Dear colleague,

The centroid of a Ga 3d line from depleted n-GaN measures the band bending averaged over the escape depth, which is smaller than the bending at the surface. For a parabolic depletion profile the average is

$$\langle V\rangle = V_s\left[1-\frac{2l}{W}+\frac{2l^2}{W^2}\left(1-e^{-W/l}\right)\right],\qquad l=L\cos\theta. \tag{1}$$

Here $V_s$ is the bending at the surface, $W$ the depletion width, $L$ the effective attenuation length of the photoelectrons, and $\theta$ the angle between their path inside the crystal and the surface normal.

## Conventions and the meaning of the average

The crystal fills the half-space $z>0$, and its surface is the plane $z=0$. The bending $V(z)$ is in volts and is positive where the electron energies lie above their bulk values. In terms of the electrostatic potential $\varphi$ it is

$$V(z)=\varphi_{\rm bulk}-\varphi(z).$$

With $q>0$ the elementary charge, a core level at depth $z$ is raised by $qV(z)$. Its binding energy, counted from the common Fermi level, is therefore lowered by $qV(z)$.

An electron created at depth $z$ travels a distance $z/\cos\theta$ to the surface. I take its chance of arriving without loss to be $\exp[-z/(L\cos\theta)]=e^{-z/l}$. With a uniform density of Ga atoms and a uniform photon intensity, the normalised share of the signal per unit depth is

$$w(z)=\frac{1}{l}\,e^{-z/l},\qquad \int_0^\infty w(z)\,dz=1. \tag{2}$$

Let $s(B)$ be the line shape of a thin slice, with unit area and centroid at zero, and let $B_0$ be the centroid under flat bands. The whole crystal then gives the spectrum

$$I(B)=\int_0^\infty w(z)\,s\big(B-B_0+qV(z)\big)\,dz.$$

Multiply by $B$ and integrate over the whole line. Each slice contributes its own centroid $B_0-qV(z)$ with weight $w(z)$, so

$$\bar B=B_0-q\langle V\rangle,\qquad \langle V\rangle=\int_0^\infty w(z)\,V(z)\,dz. \tag{3}$$

The shape $s$ has dropped out. Equation (3) thus holds for a line with several components, provided that the centroid is taken over all of them and that the shape is the same at every depth.

## First derivation: average the profile over depth

The starting point is the profile

$$V(z)=V_s\left(1-\frac{z}{W}\right)^2\ \ (0\le z\le W),\qquad V(z)=0\ \ (z>W). \tag{4}$$

The region beyond $W$ adds nothing to the numerator of the average, but it does contribute signal. It therefore counts in the normalisation, which runs to infinity. Put $t=z/l$ and $r=l/W$. Equations (2) to (4) give

$$\frac{\langle V\rangle}{V_s}=\int_0^{1/r}(1-rt)^2\,e^{-t}\,dt.$$

Integrate by parts, with $-e^{-t}$ as the antiderivative of $e^{-t}$:

$$\frac{\langle V\rangle}{V_s}=\Big[-(1-rt)^2e^{-t}\Big]_0^{1/r}-2r\int_0^{1/r}(1-rt)\,e^{-t}\,dt.$$

The bracket vanishes at the upper end, where $rt=1$, and equals $-1$ at the lower end. The boundary term is therefore $+1$. A second integration by parts treats the remaining integral:

$$\int_0^{1/r}(1-rt)\,e^{-t}\,dt=1-r\int_0^{1/r}e^{-t}\,dt=1-r\left(1-e^{-1/r}\right).$$

Inserting this gives

$$\frac{\langle V\rangle}{V_s}=1-2r\left[1-r\left(1-e^{-1/r}\right)\right]=1-2r+2r^2\left(1-e^{-1/r}\right).$$

With $r=l/W$ this is equation (1).

## Second derivation: add up the donor charges

This route starts from the charge and does not use the parabola. The ionised donors have density $N$ for $0<z<W$. The compensating negative charge sits on the surface, the crystal beyond $W$ is neutral, and there is no field outside. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$.

**One sheet.** Take the donors between $x$ and $x+dx$. They form a sheet with charge $qN\,dx$ per area, and an equal negative charge on the surface belongs to it. The pair acts as a plane capacitor. Its field has magnitude $qN\,dx/\varepsilon$ for $0<z<x$, points towards the surface, and vanishes elsewhere. The potential thus rises linearly from the surface to the sheet and is constant beyond it. The sheet's part of the bending is

$$dV(z)=\frac{qN\,dx}{\varepsilon}\,(x-z)\ \ (z<x),\qquad dV(z)=0\ \ (z\ge x). \tag{5}$$

**Its effect on the signal.** The average of the ramp $(x-z)$, cut off at zero, follows from the share of the signal that comes from above a given depth. The crystal below depth $s$ is again a half-space of the same material. Covered by a layer of thickness $s$, it delivers the fraction $e^{-s/l}$ of what it would deliver uncovered. The share from depths smaller than $s$ is therefore

$$P(s)=1-e^{-s/l}.$$

For an electron from depth $z<x$, the length $x-z$ is the length of the interval of values $s$ between $z$ and $x$. In other words, it counts those $s$ below $x$ for which the electron started above $s$. Averaging this count over all electrons gives

$$K(x)=\int_0^xP(s)\,ds=x-l\left(1-e^{-x/l}\right). \tag{6}$$

**All sheets.** The Poisson equation is linear, so the contributions add:

$$\langle V\rangle=\frac{qN}{\varepsilon}\int_0^WK(x)\,dx=\frac{qN}{\varepsilon}\left[\frac{W^2}{2}-lW+l^2\left(1-e^{-W/l}\right)\right]. \tag{7}$$

The bending at the surface follows from equation (5) at $z=0$:

$$V_s=\frac{qN}{\varepsilon}\int_0^Wx\,dx=\frac{qNW^2}{2\varepsilon}. \tag{8}$$

Dividing (7) by (8) gives

$$\frac{\langle V\rangle}{V_s}=1-\frac{2l}{W}+\frac{2l^2}{W^2}\left(1-e^{-W/l}\right),$$

which is equation (1) again.

This route also shows where the deficit arises. A sheet at depth $x$ enters $V_s$ with weight $x$ and enters $\langle V\rangle$ with the smaller weight $K(x)$. For $x\ll l$, expanding the exponential in (6) gives $K(x)\approx x^2/(2l)$. Donors close to the surface thus contribute to the mean in second order of their depth, but to $V_s$ in first order.

## What each route assumes

Both routes share these premises:

- The surface is flat and laterally uniform, and the crystal is thick compared with $l$.
- Ga atoms and photon intensity are uniform in depth, up to the surface plane.
- Electrons escape along straight paths with one attenuation length $L$ for the whole line.
- Every depth gives the same line shape and, before attenuation, the same line area. A separate chemical shift of the outermost atoms is thereby excluded.

They differ in what they require of the depletion layer:

| | First derivation | Second derivation |
|---|---|---|
| Input | the parabola (4) | uniform donor charge down to $W$ |
| Electrostatics | none | Poisson equation, uniform $\varepsilon$, no outside field |
| Relation of $W$ to $V_s$ | left free | fixed by (8) |
| Use of attenuation | signal density $w(z)$ | signal share $P(s)$ |

The premises of the second route imply those of the first. Summing (5) over all sheets deeper than $z$ gives

$$V(z)=\frac{qN}{\varepsilon}\int_z^W(x-z)\,dx=\frac{qN}{2\varepsilon}(W-z)^2,$$

which is (4) with $V_s$ from (8). The converse needs the Poisson equation: the parabola by itself says nothing about $N$ or $\varepsilon$.

Each route can be extended by relaxing a different premise. If the bending is known but is not parabolic, equation (3) still gives its mean. If the donor density varies with depth, the sheets still add, and

$$\langle V\rangle=\frac{q}{\varepsilon}\int_0^WN(x)\,K(x)\,dx.$$

If the donors are uniform but the attenuation is not exponential, keep $P(s)$ general. Exchanging the order of the integrals over $s$ and $x$ gives

$$\langle V\rangle=\frac{qN}{\varepsilon}\int_0^W(W-s)\,P(s)\,ds.$$

## When the mean equals the surface value

Let $x=W/l$ from here on, and write $G(x)=\langle V\rangle/V_s$. With $u=z/W$, the average of the parabola is

$$G(x)=\int_0^1(1-u)^2\,x\,e^{-xu}\,du.$$

Choose $1-e^{-xu}$ as the antiderivative of $x\,e^{-xu}$. The boundary terms then vanish at both ends, and

$$G(x)=2\int_0^1(1-u)\left(1-e^{-xu}\right)du. \tag{9}$$

For $0<u<1$ the integrand grows strictly with $x$ and stays below $1-u$. Hence $G$ rises strictly with $W/l$ and remains between 0 and 1. Its two limits follow from (1):

$$\langle V\rangle\approx V_s\left(1-\frac{2l}{W}\right)\ \ (l\ll W),\qquad \langle V\rangle\approx\frac{V_sW}{3l}\ \ (l\gg W).$$

The mean therefore tends to $V_s$ only when $l/W$ tends to zero, and the leading deficit is $2l/W$. In the opposite limit the signal sees the area under the parabola, $V_sW/3$, spread over the depth $l$.

To bring the mean within 5 % of $V_s$, solve $1-G=$ 0.05. Because $G$ is monotonic, the condition is that $l/W$ does not exceed 0.0257.

## Numbers for your n-GaN

Your donor density is 5 × 10¹⁹ cm$^{-3}$, and I take every donor to be ionised and uncompensated. Let the surface normal lie along the $c$ axis and the temperature be 300 K. The static dielectric constant along $c$ is then 10.4, a compiled value (Ioffe Institute). For Ga 3d electrons excited by 6000 eV photons I use an assumed attenuation length $L=$ 8 nm, and for the surface an assumed bending $V_s=$ 1.2 V. The numbers below belong to this model.

Equation (8) gives

$$W=\sqrt{\frac{2\varepsilon_r\varepsilon_0V_s}{qN}},$$

that is, $W=$ 5.25 nm. At normal emission $l=L$ is larger than $W$. The share of the signal from the flat-band region below $W$ is $e^{-W/l}$, or 51.9 %. Equation (1) then gives the following centroids:

| $\theta$ (degrees) | $l$ (nm) | $l/W$ | $\langle V\rangle/V_s$ | $\bar B-B_0$ (eV) |
|---|---|---|---|---|
| 0 | 8 | 1.52 | 0.187 | −0.225 |
| 60 | 4 | 0.762 | 0.325 | −0.390 |
| 80 | 1.39 | 0.264 | 0.608 | −0.729 |

Tilting towards grazing emission shortens $l$ and moves the centroid towards $B_0-qV_s$. To come within 5 % of the full bending, this model would need $\theta$ of at least 89.0 degrees.

## From a measured centroid back to the surface bending

In practice you know $\langle V\rangle$ and want $V_s$. The width $W$ depends on $V_s$ too, so dividing by a fixed factor $G$ is not enough. Use (7) with $x=W/l$:

$$\langle V\rangle=\frac{qNl^2}{2\varepsilon}\,F(x),\qquad F(x)=x^2-2x+2\left(1-e^{-x}\right). \tag{10}$$

The derivative is $F'(x)=2(x-1+e^{-x})$. It is positive for $x>0$, because $e^{-x}>1-x$ there. Since $F(0)=0$ and $F$ grows without bound, each positive reading has exactly one solution $x$. The surface bending then follows from (8):

$$V_s=\frac{qNl^2}{2\varepsilon}\,x^2.$$

Suppose that at normal emission the centroid lies 0.3 eV below its flat-band position $B_0$, so that $\langle V\rangle=$ 0.3 V. This is a made-up reading, separate from the table above. With the same $N$, $\varepsilon_r$ and assumed $L$, equation (10) gives $x=$ 0.727. The width is then $W=$ 5.82 nm and the surface bending $V_s=$ 1.47 V. Taking the reading itself for the surface bending would make $V_s$ too small by a factor of 4.90.

Compared with the line $\langle V\rangle=V_s$, the mean bending falls short at all three emission angles, most at normal emission and least at 80 degrees. The curves show $\langle V\rangle$ against $V_s$ for $N=$ 5 × 10¹⁹ cm$^{-3}$, $\varepsilon_r=$ 10.4 and the assumed $L=$ 8 nm, with $W$ following $V_s$ through (8). The made-up reading of 0.3 V lies on the curve for normal emission, at the surface bending found above.

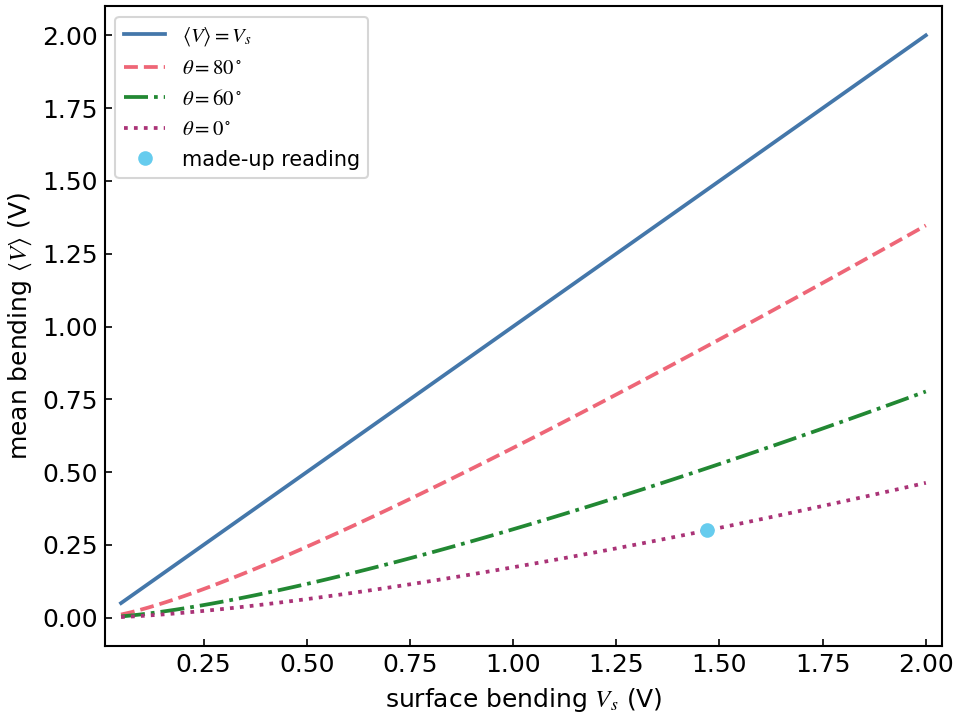

